# Growth rate from impingement flux and reactive sticking coefficient

**Result.** A precursor with molecular mass $m$ and partial pressure $P$ at the surface deposits a film at the rate

$$G=\frac{a\,s\,P}{N\sqrt{2\pi m k T}} .$$

Here $s\ll 1$ is the probability that an impinging molecule reacts, $a$ the number of film atoms deposited per reacted molecule, $N$ the atomic density of the film, $k$ the Boltzmann constant and $T$ the gas temperature at the wall. The gas is ideal, and gas and wall share the temperature $T$.

## Question

Boron grows from diborane in helium at 400 °C. The total pressure is $p=$ 100 Pa and the diborane mole fraction at the surface is $x=$ 1 %, so $P=xp$. Each reacted molecule leaves both boron atoms in the film, so $a=2$. The molecular mass is 27.67 amu. The model assumes $s=$ 10⁻⁴ at this temperature, independent of pressure and dilution, and $N=$ 1.2 × 10²³ cm⁻³.

How does $G$ respond to each change made alone?

1. More helium halves $x$ at fixed $p$.
2. Added helium doubles $p$ at fixed $P$.
3. $T$ rises by 20 K at fixed $P$ and $s$.
4. $T$ rises by the same step at fixed $P$, with $s\propto e^{-E/kT}$ and an assumed $E=$ 1 eV.
5. B₂D₆, of mass 33.70 amu, replaces B₂H₆ at fixed $P$ and $s$.

## Answer by reasoning

1. $P$ halves, so $G$ halves.
2. Helium enters the result through $P$ alone. $P$ is fixed, so $G$ is unchanged.
3. At fixed $P$ the molecular density falls as $1/T$ while the thermal speed rises as $\sqrt T$. The flux, and with it $G$, falls as $1/\sqrt T$.
4. The activated $s$ opposes this fall. The logarithmic slope is
$$\frac{d\ln G}{dT}=\frac1T\left(\frac{E}{kT}-\frac12\right),$$
which is positive for $E>kT/2$. Here $E/kT=$ 17.2 at the start, and the condition holds up to the final temperature, so $G$ rises.
5. Heavier molecules are slower at equal $T$, so $G$ falls as $1/\sqrt m$.

## Answer by calculation

The starting rate is $G=$ 0.0322 nm/s. Primes mark changed values.

| Change | $G'/G$ | Value of $G'/G$ | $G'$ in nm/s |
|---|---|---|---|
| 1 | $x'/x$ | 0.500 | 0.0161 |
| 2 | $x'p'/(xp)$ | 1 | 0.0322 |
| 3 | $\sqrt{T/T'}$ | 0.985 | 0.0317 |
| 4 | $\sqrt{T/T'}\,\exp\left[\frac Ek\left(\frac1T-\frac1{T'}\right)\right]$ | 1.62 | 0.0521 |
| 5 | $\sqrt{m/m'}$ | 0.906 | 0.0292 |

In change 4 the sticking coefficient becomes 1.64 × 10⁻⁴, which is still below 1/1000.

The temperature rise $T'-T$ is varied from a start at 400 °C, with $P=$ 1 Pa held fixed, for constant $s=$ 10⁻⁴ and for $s$ activated from that value with $E=$ 1 eV. The growth rate falls slightly when $s$ is constant, but climbs ever more steeply when $s$ is activated.

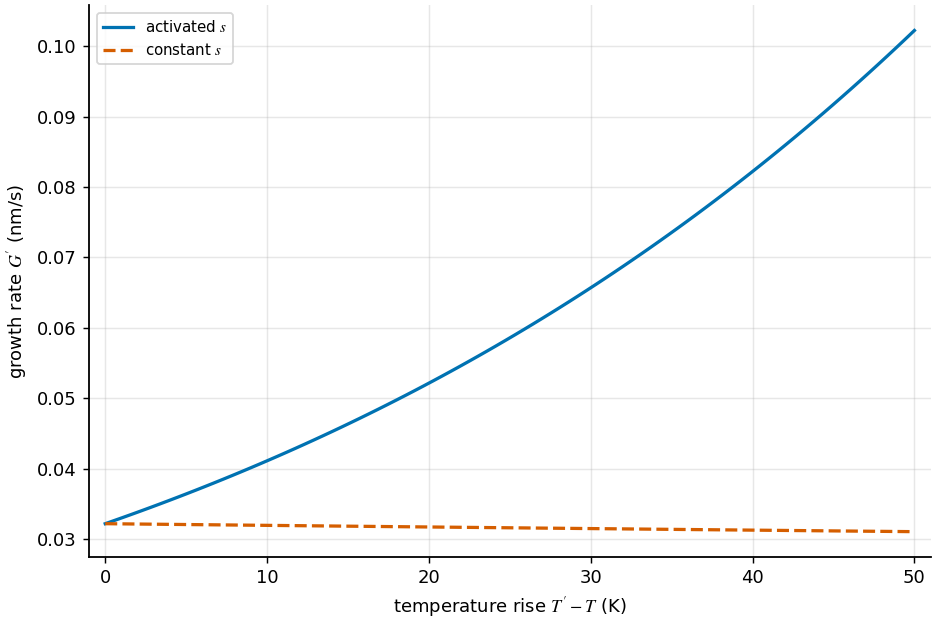

## Proof

Let unreacted molecules leave the wall thermalised at $T$. If the flux $J$ arrives, $(1-s)J$ returns. To leading order in $s$ the two streams are equal, and the precursor at the wall has a Maxwell distribution with density $n=P/kT$. With $v$ the velocity component towards the wall,

$$J=n\int_0^\infty v\sqrt{\frac{m}{2\pi kT}}\,e^{-mv^2/2kT}\,dv
=n\sqrt{\frac{kT}{2\pi m}}=\frac{P}{\sqrt{2\pi mkT}} .$$

Per unit area and time, $sJ$ molecules react and deposit $asJ$ atoms. A layer of thickness $G\,dt$ contains $NG\,dt$ atoms per unit area, so $NG=asJ$, which is the stated result.

For change 4, $\ln G=\text{const}-E/kT-\tfrac12\ln T$ at fixed $P$. Its derivative is the slope given above, and its difference between $T'$ and $T$ gives the ratio in the table.